# Boron drainage from CoFeB: the ideal-sink assumption

## Statement

A CoFeB film occupies $0<x<d$. MgO blocks boron at $x=0$, and a Ta cap adjoins the film at $x=d$. The boron concentration $c(x,t)$ starts at the uniform value $c_0$ and diffuses with constant diffusivity $D$; $d$ is constant. Let $f(t)$ be the mean boron concentration in the film divided by $c_0$, and write

$$\theta=\frac{Dt}{d^2},\qquad q_n=\left(n+\tfrac12\right)\pi .$$

**Ideal sink.** If the cap holds the film-side concentration at zero, $c(d,t)=0$, then

$$f_0(t)=\sum_{n=0}^{\infty}\frac{2}{q_n^2}\,e^{-q_n^2\theta}
=\sum_{n=0}^{\infty}\frac{8}{\pi^2(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4d^2}\right],$$

with late decay time $\tau_0=4d^2/(\pi^2D)$.

**Finite transfer rate.** Let boron instead cross the interface with a finite transfer velocity $k>0$, with no return flow from the cap:

$$-D\,\partial_x c(d,t)=k\,c(d,t),\qquad B=\frac{kd}{D}.$$

At fixed $t>0$ and large $B$, the remaining fraction and the late decay time are

$$f(t)=f_0(t)+\frac1B\sum_{n=0}^{\infty}\left(\frac{2}{q_n^2}+4\theta\right)e^{-q_n^2\theta}+O(B^{-2}),$$

$$\tau=\tau_0\left(1+\frac2B\right)+O(B^{-2})=\frac{4d^2}{\pi^2D}+\frac{8d}{\pi^2k}+O(B^{-2}).$$

Every term of the first-order sum is positive, so to this order the ideal sink underestimates the boron left in the film. The added decay time $8d/(\pi^2k)$ does not contain $D$.

## Where the assumption enters

Separation of variables and the blocked face give modes of the form

$$\cos\!\left(\frac{\beta x}{d}\right)e^{-\beta^2\theta}.$$

Up to this point the cap has played no part. The condition $c(d,t)=0$ then requires $\cos\beta=0$, hence $\beta=q_n$. The finite-rate condition requires

$$\beta\tan\beta=B .$$

The assumption therefore sets the decay rates and, through the mode shapes, the weights. It is the limit $k\to\infty$ at fixed $D$ and $d$.

The finite-rate condition can also be written $c(d,t)+\ell\,\partial_xc(d,t)=0$ with $\ell=D/k=d/B$. The tangent to the profile at the interface thus reaches zero at $x=d+\ell$. Replacing $d$ by $d+\ell$ in $\tau_0$ reproduces the first-order decay time, because $(1+1/B)^2=1+2/B+O(B^{-2})$.

## Size for a film under Ta

The film is 1.2 nm thick and is annealed at 300 °C. For this temperature the model uses an assumed diffusivity $D=$ 0.001 nm²/s and an assumed transfer velocity $k=$ 0.01 nm/s. The assumed anneal time is 600 s. These inputs give $B=$ 12 and $\ell=$ 0.100 nm. The results belong to this model, not to a measured CoFeB/Ta interface.

| Quantity | Ideal sink | First order | Full finite-rate model |
|---|---:|---:|---:|
| Late decay time (s) | 584 | 681 | 684 |
| Remaining fraction after the anneal | 0.290 | 0.364 | 0.360 |
| Mean residence time (s) | 480 | 600 | 600 |

The first-order correction lengthens the late decay time by 16.7 percent and raises the remaining fraction by 25.5 percent. The first-order fraction differs from that of the full finite-rate model by 0.957 percent.

The correction to the fraction depends on the anneal time. When the $n=0$ mode dominates, the first-order formula gives

$$\frac{f-f_0}{f_0}\simeq\frac{1}{B}\left(1+\frac{2t}{\tau_0}\right).$$

The expansion of the fraction thus requires $t/\tau_0\ll B$ as well as $B\gg1$.

The remaining fraction falls toward the ideal-sink value as the transfer velocity rises, while at small $k$ the first-order formula overshoots the full finite-rate model. The fractions are plotted against $k$ for a film of 1.2 nm with $D=$ 0.001 nm²/s after an anneal of 600 s. The vertical line marks the transfer velocity assumed for the model film, 0.01 nm/s.

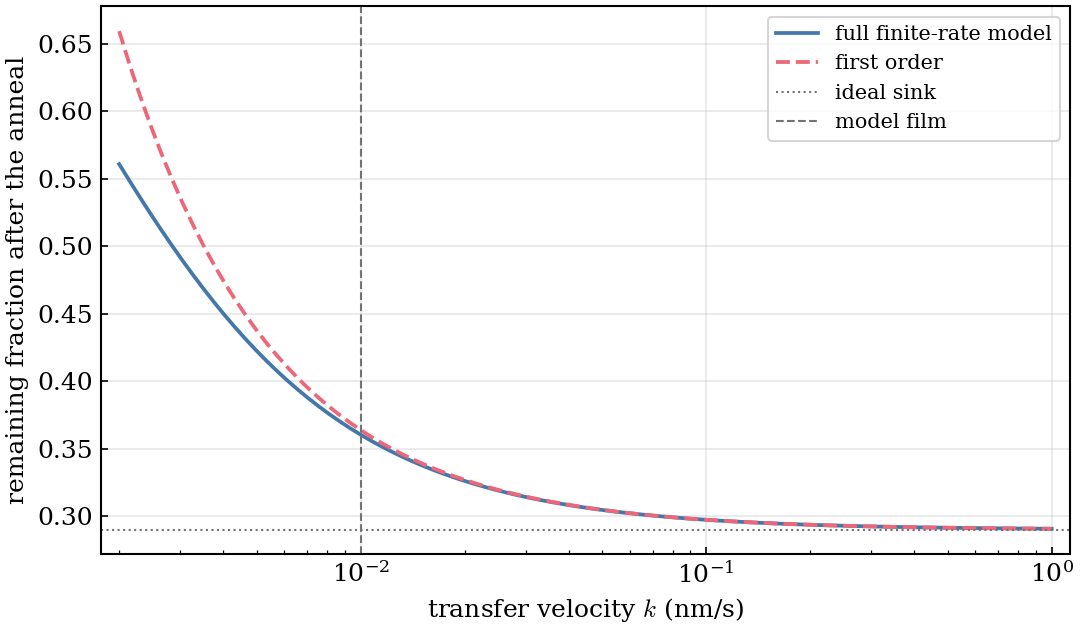

To first order, the relative lengthening of the decay time stays below a tolerance $\eta$ if

$$k>\frac{2D}{\eta d}.$$

For $\eta=$ 0.01, the model film needs a transfer velocity above 0.167 nm/s.

## Proof

**Modes and weights.** On each interval $(n\pi,n\pi+\pi/2)$, with $n=0,1,2,\ldots$, the function $\beta\tan\beta$ rises from zero to infinity. Each interval therefore contains one root $\beta_n$. Between these intervals the function is negative, so there are no other positive roots. By the Sturm–Liouville theorem the modes are orthogonal and complete.

With $s=x/d$, the two integrals needed are

$$\int_0^1\cos(\beta_ns)\,ds=\frac{\sin\beta_n}{\beta_n},\qquad
\int_0^1\cos^2(\beta_ns)\,ds=\frac12\left(1+\frac{\sin\beta_n\cos\beta_n}{\beta_n}\right).$$

Projecting the uniform initial profile onto a mode and averaging that mode over the film gives the weight

$$A_n=\frac{\left(\sin\beta_n/\beta_n\right)^2}{\int_0^1\cos^2(\beta_ns)\,ds}.$$

The root condition implies $\sin^2\beta_n=B^2/(B^2+\beta_n^2)$ and $\cos\beta_n=\beta_n\sin\beta_n/B$. Hence

$$f(t)=\sum_{n=0}^{\infty}A_ne^{-\beta_n^2\theta},\qquad
A_n=\frac{2B^2}{\beta_n^2(\beta_n^2+B^2+B)}.$$

As $B\to\infty$, $\beta_n\to q_n$ and $A_n\to2/q_n^2$, which proves the ideal-sink series.

**First correction.** Set $\varepsilon=1/B$. The root condition becomes $\cos\beta_n=\varepsilon\beta_n\sin\beta_n$. Differentiating it with respect to $\varepsilon$, and using it once more to remove the cosine, gives

$$\frac{d\beta_n}{d\varepsilon}=-\frac{\beta_n}{1+\varepsilon+\varepsilon^2\beta_n^2}.$$

At $\varepsilon=0$ the slope is $-q_n$, so $\beta_n=q_n(1-\varepsilon)+O(\varepsilon^2)$. Since $\tau=d^2/(D\beta_0^2)$, the stated decay time follows.

In the same variable, the weight and the exponential expand as

$$A_n=\frac{2}{\beta_n^2(1+\varepsilon+\varepsilon^2\beta_n^2)}
=\frac{2}{q_n^2}(1+\varepsilon)+O(\varepsilon^2),$$

$$e^{-\beta_n^2\theta}=e^{-q_n^2\theta}\left(1+2\varepsilon q_n^2\theta\right)+O(\varepsilon^2).$$

Their product gives the stated first-order term.

The terms may be expanded separately at fixed $t>0$. For $0\le\varepsilon\le1$ the roots are bounded away from zero, and the first two $\varepsilon$-derivatives of each term are bounded by a polynomial in $n$ times $e^{-n^2\pi^2\theta}$. These bounds have a finite sum, so the total remainder is $O(\varepsilon^2)$.

**Mean residence time.** Because $f(t)$ is the fraction still in the film, its time integral is the mean time a boron atom stays there. Define $U(x)=\int_0^\infty c(x,t)\,dt/c_0$. Integrating the diffusion equation over time gives

$$DU''=-1,\qquad U'(0)=0,\qquad -DU'(d)=kU(d),$$

with solution

$$U(x)=\frac{d^2-x^2}{2D}+\frac dk .$$

Averaging over the film yields

$$\int_0^\infty f(t)\,dt=\frac{d^2}{3D}+\frac dk .$$

The time integral of the first-order term in $f$ is

$$\frac{d^2}{DB}\sum_{n=0}^{\infty}\frac{6}{q_n^4}=\frac{d^2}{DB}=\frac dk .$$

It equals the whole finite-rate contribution. The residence time therefore has no correction beyond first order in $1/B$, and the last two entries in its table row coincide.